**Hyperdynamics: a bias that keeps the branching and speeds up the clock**

A system sits in a state $A$ of its potential $V$. A bias $\Delta V\ge 0$, a function of positions alone, is added inside $A$ and vanishes on every dividing surface that bounds $A$. If transition-state theory holds for both the unbiased and the biased motion, the relative rates of escape are unchanged, and physical time is simulated time multiplied by the boost factor

$$B=\left\langle e^{\beta\Delta V}\right\rangle_b ,\qquad \beta=\frac{1}{k_BT}.$$

The subscript $b$ marks the canonical average in $A$ with potential $V+\Delta V$; the subscript 0 marks the one with $V$.

**Comment on "transition-state theory holds"**

Two premises are meant. Each run samples the canonical distribution of its own potential within $A$ before it leaves, and each outward crossing of a dividing surface counts as one escape. In mass-weighted coordinates $q$ the rate through surface $S_j$ is then

$$k_j=\sqrt{\frac{k_BT}{2\pi}}\;\frac{\int_{S_j}e^{-\beta V}\,dS}{\int_A e^{-\beta V}\,dq}.$$

The square root is the mean outward velocity, with inward velocities counted as zero.

**Comment on "relative rates are unchanged"**

Replace $V$ by $V+\Delta V$. The numerator stays, because $\Delta V=0$ on $S_j$. The denominator changes, but it is the same for all exits. Hence

$$\frac{k_j}{k_j^{b}}=\frac{\int_A e^{-\beta(V+\Delta V)}dq}{\int_A e^{-\beta V}dq}\quad\text{inverted, that is}\quad \frac{k_j^{b}}{k_j}=\frac{\int_A e^{-\beta V}dq}{\int_A e^{-\beta (V+\Delta V)}dq}=\left\langle e^{\beta\Delta V}\right\rangle_b=B .$$The ratio does not depend on $j$, so every exit is sped up equally. The condition $\Delta V\ge0$ has a separate task: it makes $B\ge1$.

**Comment on "physical time"**

A simulated interval $dt_b$ advances the physical clock by $e^{\beta\Delta V}dt_b$, with $\Delta V$ taken at the current position. Under the first premise the mean advance per simulated time in $A$ is $B$. The mean physical residence time $\tau=1/\sum_j k_j$ therefore takes a simulated time $\tau_b=\tau/B$. The factor belongs to the state: after an escape, the average is taken over the new state.

**Comment on "biased average"**

The average must be taken with the bias switched on. The expression for $B$ can also be read as $1/B=\langle e^{-\beta\Delta V}\rangle_0$, and Jensen's inequality then gives $B\le\langle e^{\beta\Delta V}\rangle_0$. Averaging $e^{\beta\Delta V}$ over an unbiased run thus overstates the boost unless $\Delta V$ is constant over the sampled positions.

**Comment on a basin that can be integrated**

Consider a model of a silver adatom (mass 107.87 amu) on the (111) face of a silver contact, beside a descending step. The temperature is 100 K and the bias height is $D=$ 0.03 eV. One coordinate $x$ runs from $-w$ to $w$, with the hollow site at $x=0$. The exit at $-w$ leads along the terrace, over an assumed barrier $E_1=$ 0.10 eV. The exit at $+w$ leads down the step, over an assumed barrier $E_2=$ 0.14 eV. The assumed half-width is $w=$ 0.08 nm. With $\theta=\pi|x|/w$ and $u=(1-\cos\theta)/2$, let

$$V=E_j\,u,\qquad \Delta V=D\,(1-u),\qquad D<E_1<E_2,$$

where $j=1$ for $x<0$ and $j=2$ for $x>0$. The bias is $D$ at the hollow and zero at both exits. The sum is

$$V+\Delta V=D+(E_j-D)\,u,$$

so the floor rises by $D$ while the saddles stay in place. Each half of the basin contributes $w\,G(\beta E_j)$ to the configuration integral, where

$$G(y)=\frac1\pi\int_0^\pi e^{-yu}\,d\theta=e^{-y/2}I_0(y/2)$$

and $I_0$ is the modified Bessel function. The boost follows as

$$B=e^{\beta D}\,\frac{G(\beta E_1)+G(\beta E_2)}{G(\beta(E_1-D))+G(\beta(E_2-D))} .$$

For this basin $B=$ 27.7, below the ceiling $e^{\beta D}=$ 32.5, because the raised well is flatter and holds more configurations near its floor. The unbiased average of $e^{\beta\Delta V}$ would have given 28.8. The rates are

$$k_j=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{e^{-\beta E_j}}{w\,[G(\beta E_1)+G(\beta E_2)]},$$

which give a physical residence time of 77.3 ns and a simulated one of 2.80 ns. The step takes 0.955 % of the escapes on either clock.

**Question of response**

One condition of this basin is changed at a time. Which way does the boost move, and how far?

**First change: cool to 80 K**

*Reasoning.* Since $\ln B$ is the difference of the logarithms of two configuration integrals,

$$\frac{d\ln B}{d\beta}=\langle V+\Delta V\rangle_b-\langle V\rangle_0 .$$

Treat both wells as quadratic. Each then has a mean potential energy $k_BT/2$ above its floor, whatever its curvature. These parts cancel and the difference is $D$. The boost should rise by the factor $e^{(\beta'-\beta)D}=$ 2.39, where $\beta'$ belongs to the lower temperature.

*Calculation.* The full formula gives $B=$ 66.2, a rise by the factor 2.39.

A larger boost does not mean a shorter run. The simulated adatom still has to climb $E_1-D$ to leave along the terrace, and its residence time grows from 2.80 ns to 21.3 ns. The physical residence time grows from 77.3 ns to 1410 ns.

Both residence times lengthen on cooling, and the physical one lengthens faster, so the gap between the curves widens. They are plotted against temperature on a logarithmic time axis, where the vertical gap is $\ln B$. The bias height $D=$ 0.03 eV, the barriers $E_1=$ 0.10 eV and $E_2=$ 0.14 eV, the half-width and the mass are held fixed.

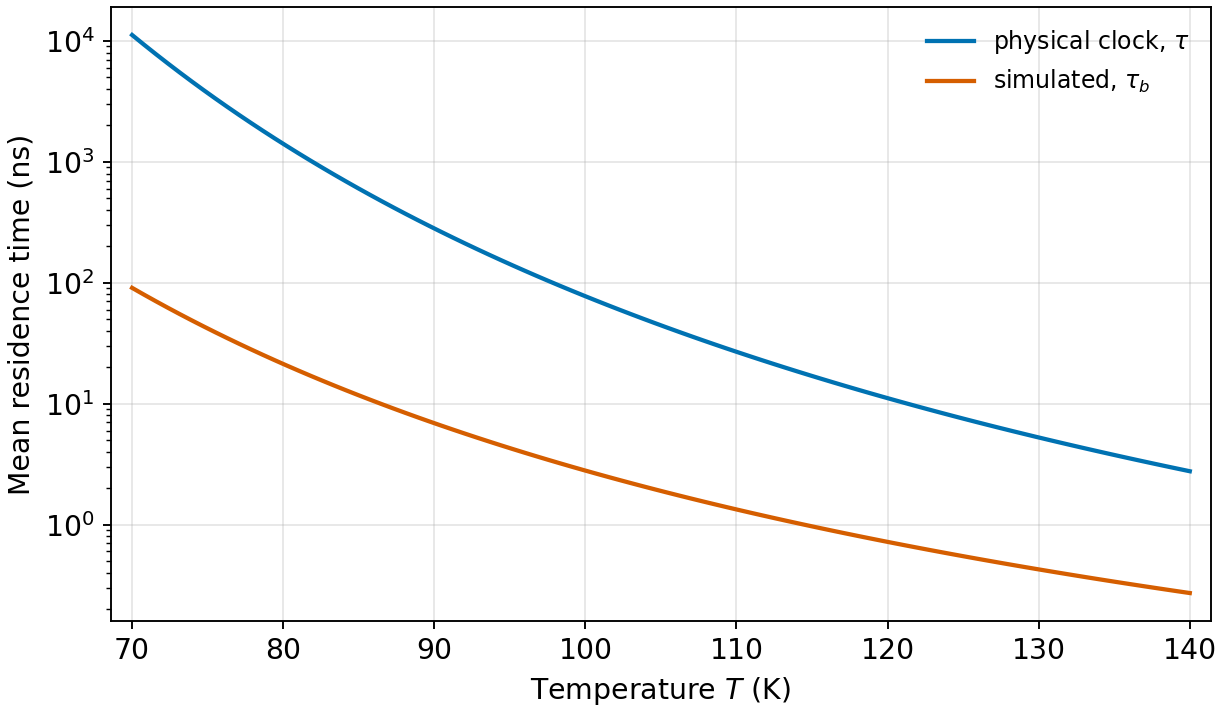

**Second change: raise the bias to 0.045 eV**

*Reasoning.* Write $\Delta V=Df$ with $f=1-u$, which lies between 0 and 1. Differentiation gives

$$\frac{\partial\ln B}{\partial D}=\beta\langle f\rangle_b,\qquad
\frac{\partial^2\ln B}{\partial D^2}=-\beta^2\left(\langle f^2\rangle_b-\langle f\rangle_b^2\right)\le0 .$$

The boost rises, and its logarithm is concave in $D$. The tangent at the old bias is therefore an upper bound. With $\langle f\rangle_b=$ 0.944 there, the gain is at most a factor 5.18. The cruder bound $f\le1$ gives 5.70.

*Calculation.* The new boost is 141, a gain by the factor 5.11. The branching stays as it was, since both surfaces remain free of bias.

**Third change: lower the step barrier to an assumed 0.12 eV**

*Reasoning.* The ratio $k_2/k_1=e^{-\beta(E_2-E_1)}$ rises by the factor 10.2, in the biased run as in the unbiased one. The boost responds through

$$\frac{\partial\ln B}{\partial E_2}=\beta\left(\langle u_2\rangle_b-\langle u_2\rangle_0\right),$$

where $u_2=u$ on the step side and zero on the terrace side. For quadratic wells $G(y)=1/\sqrt{\pi y}$, so that

$$\langle u_2\rangle_0=\frac{E_2^{-3/2}}{2\beta\,(E_1^{-1/2}+E_2^{-1/2})} .$$

The biased average has $E_j-D$ in place of $E_j$. This multiplies the numerator by 1.44 and the sum in the denominator by 1.16. The biased average is the larger one, the derivative is positive, and a lower step barrier reduces the boost. With the two averages integrated for the cosine wells, the first-order reduction is 0.814 %.

*Calculation.* The full formula gives $B=$ 27.4, a reduction of 1.06 %. The branching responds strongly to this barrier, the boost weakly.

**Fourth change: make the adatom four times heavier**

*Reasoning.* The mass enters $k_j$ and $k_j^b$ through the same factor $m^{-1/2}$. Both residence times double, and $B$ and the branching stay.

*Calculation.* The physical residence time becomes 155 ns and the simulated one 5.59 ns. Their ratio is again 27.7.

**Fifth change: leave a residual bias on the step exit**

*Reasoning.* Let the bias end at an assumed $r=$ 0.005 eV at the step exit and at zero at the terrace exit. On the step side it becomes $\Delta V=D(1-u)+ru$. The numerator of $k_2^b$ acquires the factor $e^{-\beta r}$, which the clock does not remove, because the clock multiplies all exits by the same $B$. On the physical clock,

$$\frac{k_1^b}{B}=k_1,\qquad \frac{k_2^b}{B}=k_2\,e^{-\beta r}.$$

Descent is suppressed to 0.560 of its correct rate. The boost itself rises, since the bias has grown within the basin; to first order the rise is $\beta r\langle u_2\rangle_b$, or 1.05 %.

*Calculation.* The boost becomes 27.9, a rise of 1.02 %. The share of escapes over the step drops from 0.955 % to 0.537 %. A good boost factor is thus no evidence of correct branching.

If the same residual $c$ stood on all exits, each rate on the physical clock would carry the factor $e^{-\beta c}$. The branching would then be right and the clock would run ahead by the factor $e^{\beta c}$. A zero bias on all surfaces secures both.

**The responses side by side**

| Condition | Boost | Residence, physical clock (ns) | Residence, simulated (ns) |
|---|---|---|---|
| Starting basin | 27.7 | 77.3 | 2.80 |
| Cooled | 66.2 | 1410 | 21.3 |
| Higher bias | 141 | 77.3 | 0.547 |
| Lower step barrier | 27.4 | 73.8 | 2.70 |
| Fourfold mass | 27.7 | 155 | 5.59 |
| Residual bias at step | 27.9 | 77.7 | 2.78 |